\section*{The ceiling on atom delivery through a recombining tube}

A remote plasma source feeds oxygen atoms into a metal tube that leads to a deposition chamber. Atoms are lost at the wall and by recombination in the gas. The second loss grows with the square of the atom density, and this puts a ceiling on the density at the tube exit that no increase in source strength can lift. The derivation first treats a tube described by one mean density, and then shows that the same ceiling holds when the wall recombines atoms so strongly that the density varies across the tube.

\section*{Premises and conventions}

\begin{enumerate}
\item The flow is steady and has the same axial velocity $u$ at every point (plug flow). Transport along the axis is by flow alone; axial diffusion is left out.
\item Temperature $T$ and pressure $p$ are constant along the tube. The total particle density of the ideal gas is then constant too, $N=p/(k_{\mathrm B}T)$.
\item No atoms are produced downstream of the source.
\item The wall removes atoms at the rate $an$ per unit gas volume, where $n$ is the atom density and $a>0$ is a constant with the unit of inverse time.
\item The sole volume loss is $\mathrm{O}+\mathrm{O}+\mathrm{M}\rightarrow\mathrm{O_2}+\mathrm{M}$. Any gas particle may act as M, with the same rate constant $k_3$. The convention is that $k_3n^2N$ counts reaction events per unit volume and time.
\end{enumerate}

Each reaction event removes two atoms. The volume loss of atoms is therefore $bn^2$ with
\begin{equation}
b=2k_3N .
\label{eq:b}
\end{equation}
If a rate constant is instead defined by the loss of atoms, the factor 2 is already inside it and must not be applied again.

\section*{The balance along the tube}

Consider a slice of the tube between $z$ and $z+dz$, with cross-section $A$. In the steady state, the atoms that flow in minus those that flow out equal those lost in the slice:
\begin{equation}
Au\,n(z)-Au\,n(z+dz)=\left(an+bn^2\right)A\,dz .
\end{equation}
Division by $A\,dz$ and the limit $dz\to0$ give $u\,dn/dz=-an-bn^2$. Let $t=z/u$ be the time that the gas has spent in the tube when it reaches $z$. Since $u$ is constant, $u\,d/dz=d/dt$, and
\begin{equation}
\frac{dn}{dt}=-an-bn^2,\qquad n(0)=n_0>0 .
\label{eq:ode}
\end{equation}
Here $n_0$ is the density that the source delivers at the tube inlet.

\section*{Solving for the density}

Equation (\ref{eq:ode}) becomes linear in the reciprocal density $y=1/n$. Because $dy/dt=-n^{-2}\,dn/dt$,
\begin{equation}
\frac{dy}{dt}=\frac{an+bn^2}{n^2}=ay+b .
\end{equation}
Multiply by $e^{-at}$ and collect the terms in $y$:
\begin{equation}
\frac{d}{dt}\left(e^{-at}y\right)=b\,e^{-at}.
\end{equation}
Integration from 0 to $t$ gives
\begin{equation}
e^{-at}y(t)-\frac{1}{n_0}=\frac{b}{a}\left(1-e^{-at}\right).
\end{equation}
After multiplication by $e^{at}$ this reads
\begin{equation}
\frac{1}{n(t)}=\frac{e^{at}}{n_0}+\frac{b}{a}\left(e^{at}-1\right).
\label{eq:recip}
\end{equation}
The right side is positive, so the division by $n^2$ was allowed throughout. Taking the reciprocal, and multiplying numerator and denominator by $n_0e^{-at}$, gives
\begin{equation}
n(t)=\frac{n_0e^{-at}}{1+\dfrac{bn_0}{a}\left(1-e^{-at}\right)} .
\label{eq:n}
\end{equation}
The numerator is the density that would remain with wall loss alone. The denominator is the further reduction by volume recombination.

\section*{The ceiling}

In Eq. (\ref{eq:recip}) the source strength enters through the first term on the right. That term is positive for every finite $n_0$. Dropping it makes the right side smaller, and hence its reciprocal larger. For every $t>0$,
\begin{equation}
n(t)<n_{\max}(t)=\frac{a}{b\left(e^{at}-1\right)} .
\label{eq:max}
\end{equation}
As $n_0\to\infty$ the dropped term tends to zero and $n(t)$ tends to $n_{\max}(t)$. Within Eq. (\ref{eq:ode}), no lower ceiling can therefore hold for all source strengths.

Equation (\ref{eq:recip}) also tells how closely a given source approaches the ceiling. Multiplying it by $n_{\max}$ and inverting gives
\begin{equation}
\frac{n(t)}{n_{\max}(t)}=\frac{1}{1+n_{1/2}/n_0},
\qquad
n_{1/2}=n_{\max}e^{at}=\frac{a}{b\left(1-e^{-at}\right)} .
\label{eq:half}
\end{equation}
An inlet density $n_0=n_{1/2}$ yields half the ceiling. For $n_0\ll n_{1/2}$ the exit density is proportional to the inlet density; for $n_0\gg n_{1/2}$ it levels off.

\subsection*{How wall loss and transit time act}

Write $x=at$. The ceiling is then
\begin{equation}
n_{\max}=\frac{1}{bt}\,\frac{x}{e^{x}-1},
\qquad
\frac{e^x-1}{x}=\int_0^1e^{xs}\,ds .
\label{eq:factor}
\end{equation}
The integral equals 1 at $x=0$ and increases with $x$. Wall loss therefore lowers the ceiling below $1/(bt)$, the value reached in the limit $a\to0$. At fixed $a$, Eq. (\ref{eq:max}) shows that a longer transit time lowers the ceiling as well. Since $e^{2at}-1=(e^{at}-1)(e^{at}+1)$, doubling the transit time gives
\begin{equation}
\frac{n_{\max}(2t)}{n_{\max}(t)}=\frac{1}{e^{at}+1}<\frac12 .
\label{eq:double}
\end{equation}

\section*{A wall with high recombination}

When the wall consumes atoms rapidly, the density falls from the axis towards the wall, and one number $n$ no longer describes the cross-section. The ceiling can still be proved. Replace premise 4 by radial diffusion with a constant coefficient $D$ in a round tube of radius $R$, and let the density vanish at the wall. This boundary condition represents the limit of high wall recombination. The local density $\nu(r,t)\ge0$ obeys
\begin{equation}
\frac{\partial\nu}{\partial t}
=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\nu}{\partial r}\right)-b\nu^2,
\qquad \nu(R,t)=0 ,
\label{eq:radial}
\end{equation}
and is smooth on the axis. The inlet profile is taken as smooth, zero at the wall and nowhere increasing with $r$.

\subsection*{Step 1: a weighted mean with a single wall rate}

Let $j$ be the first positive zero of the Bessel function $J_0$, and choose the weight $\psi(r)=J_0(jr/R)$. It is positive for $r<R$, vanishes at $r=R$, and satisfies
\begin{equation}
\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=-\frac{j^2}{R^2}\,r\psi .
\end{equation}
Define the weighted mean of any function $f$, and that of the density, by
\begin{equation}
\langle f\rangle=\frac{\int_0^Rf\,\psi\,r\,dr}{\int_0^R\psi\,r\,dr},
\qquad m(t)=\langle\nu\rangle .
\end{equation}
Integrate the diffusion term by parts twice:
\begin{equation}
\int_0^R\psi\,\frac{\partial}{\partial r}\left(r\frac{\partial\nu}{\partial r}\right)dr
=\left[r\psi\frac{\partial\nu}{\partial r}-r\nu\frac{d\psi}{dr}\right]_0^R
-\frac{j^2}{R^2}\int_0^R\nu\,\psi\,r\,dr .
\end{equation}
The bracket is zero at $r=R$ because $\psi$ and $\nu$ vanish there, and zero at $r=0$ because of the factor $r$. Averaging Eq. (\ref{eq:radial}) therefore gives
\begin{equation}
\frac{dm}{dt}=-am-b\langle\nu^2\rangle,\qquad a=\frac{j^2D}{R^2} .
\label{eq:a}
\end{equation}

\subsection*{Step 2: the quadratic loss}

The weight is positive inside the tube, so $\langle\nu^2\rangle-m^2=\langle(\nu-m)^2\rangle\ge0$. Hence
\begin{equation}
\frac{dm}{dt}\le-am-bm^2 .
\end{equation}
If $m(t)=0$, the ceiling holds at once. If $m(t)>0$, then $m$ was positive at all earlier times, because a density that has become zero everywhere stays zero. One may then set $y=1/m$ and repeat the earlier steps with an inequality: $d(e^{-at}y)/dt\ge be^{-at}$. With $m_0=m(0)$, integration gives
\begin{equation}
m(t)\le\frac{m_0e^{-at}}{1+\dfrac{bm_0}{a}\left(1-e^{-at}\right)}<\frac{a}{b\left(e^{at}-1\right)} .
\label{eq:mbound}
\end{equation}

\subsection*{Step 3: the plain mean}

The number of atoms delivered in plug flow depends on the plain area mean $\bar n=(2/R^2)\int_0^R\nu\,r\,dr$. To compare it with $m$, first consider the slope $w=\partial\nu/\partial r$. Differentiating Eq. (\ref{eq:radial}) with respect to $r$ gives
\begin{equation}
\frac{\partial w}{\partial t}
=D\left(\frac{\partial^2w}{\partial r^2}+\frac1r\frac{\partial w}{\partial r}-\frac{w}{r^2}\right)-2b\nu w .
\end{equation}
The slope is zero on the axis. It is not positive at the wall, where the non-negative density reaches zero, nor at the inlet. A positive maximum of $w$ would thus lie at some $0<r<R$ and $t>0$. There the left side would be non-negative, while the right side would be negative because of the term $-Dw/r^2$. This contradiction shows that $w\le0$: the density nowhere increases with $r$.

The weight $\psi$ also decreases with $r$, since $J_0'=-J_1$ is negative between 0 and $j$. For any two radii the differences of $\nu$ and of $\psi$ therefore have a non-negative product:
\begin{equation}
\int_0^R\!\!\int_0^R\left[\nu(r)-\nu(r')\right]\left[\psi(r)-\psi(r')\right]r\,r'\,dr\,dr'\ge0 .
\end{equation}
Multiplying out gives $R^2\int\nu\psi r\,dr\ge2\int\nu r\,dr\int\psi r\,dr$, which is $m\ge\bar n$. With Eq. (\ref{eq:mbound}),
\begin{equation}
\bar n(t)\le m(t)<n_{\max}(t) .
\end{equation}
For the highly recombining wall, Eq. (\ref{eq:n}) thus becomes an upper bound on the exit density, with $n_0$ replaced by $m_0$ and $a$ taken from Eq. (\ref{eq:a}). The ceiling keeps its form.

\section*{Atoms delivered per unit time}

A tube of length $L$ has the transit time $t=L/u$. The number of atoms that leave it per unit time is $\Phi=\pi R^2u\,\bar n$, so
\begin{equation}
\Phi<\Phi_{\max}=\pi R^2u\,\frac{a}{b\left(e^{aL/u}-1\right)} .
\label{eq:flux}
\end{equation}
At fixed $p$, $T$, $R$, $L$ and $D$, a higher velocity raises $\Phi_{\max}$ twice over: through the factor $u$ and through the shorter transit time.

\section*{Numerical illustration: oxygen atoms in a metal tube}

Consider a model metal tube of radius 1 cm and length 20 cm, with gas at 300 K and 2500 Pa moving at 10 m/s. The wall is described by zero atom density at its surface. The diffusion coefficient is assumed to be 10 cm$^2$/s, and the rate constant $k_3$ is assumed to be 10⁻³³ cm$^6$/s. The results are those of this model.

\begin{enumerate}
\item The total particle density is $N=p/(k_{\mathrm B}T)=$ 6.04 × 10¹⁷ cm$^{-3}$. Equation (\ref{eq:b}) gives $b=$ 1.21 × 10⁻¹⁵ cm$^3$/s.
\item With $j=$ 2.4048, Eq. (\ref{eq:a}) gives the wall loss rate $a=$ 57.8 s$^{-1}$.
\item The transit time is $t=L/u=$ 20 ms, so that $at=$ 1.16.
\item Equation (\ref{eq:max}) gives the ceiling $n_{\max}=$ 2.20 × 10¹⁶ cm$^{-3}$, which is 3.64 percent of the total particle density.
\item Equation (\ref{eq:flux}) gives $\Phi_{\max}=$ 6.91 × 10¹⁹ atoms per second.
\end{enumerate}

Three inlet densities $m_0$ show the levelling off. The second column of the table contains $m_0e^{-at}$, the weighted mean with wall loss alone. The third contains the bound of Eq. (\ref{eq:mbound}), and the last gives this bound as a share of the ceiling.

\begin{center}
\begin{tabular}{cccc}
\hline
$m_0$ (cm$^{-3}$) & wall loss alone (cm$^{-3}$) & with volume loss (cm$^{-3}$) & share of $n_{\max}$ (percent)\\
\hline
10¹⁶ & 3.15 × 10¹⁵ & 2.75 × 10¹⁵ & 12.5\\
3 × 10¹⁶ & 9.44 × 10¹⁵ & 6.60 × 10¹⁵ & 30.0\\
5 × 10¹⁶ & 1.57 × 10¹⁶ & 9.17 × 10¹⁵ & 41.7\\
\hline
\end{tabular}
\end{center}

From the first row to the last, the inlet density rises by a factor of 5, but the bound on the exit density rises by a factor of 3.33.

The premise of constant velocity can be checked for these feeds. If all atoms recombined in pairs, half their number would disappear from the gas. At constant pressure and temperature the velocity would fall by the same fraction as the total particle flow. For the strongest feed in the table this fraction is at most 4.14 percent.

The bound on the exit density bends away from the line for wall loss alone and flattens towards the ceiling as the inlet density $m_0$ increases. The plot shows Eq. (\ref{eq:mbound}) at the tube exit for $L=$ 20 cm, $u=$ 10 m/s and the other parameters of the illustration; constant velocity remains a premise also for feeds stronger than those in the table. The line for wall loss alone crosses the ceiling at $m_0=$ 6.99 × 10¹⁶ cm$^{-3}$, where the bound with volume loss is half the ceiling.

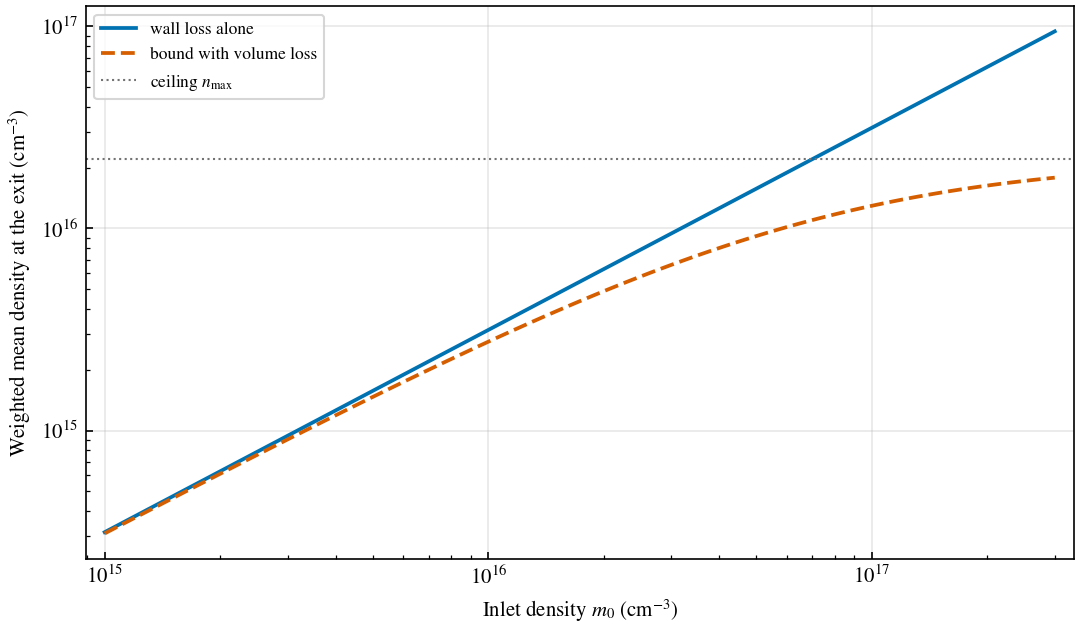

Doubling the tube length at the same velocity multiplies the ceiling by $1/(e^{at}+1)=$ 0.239, according to Eq. (\ref{eq:double}). The new ceiling is 5.26 × 10¹⁵ cm$^{-3}$, whatever the strength of the source.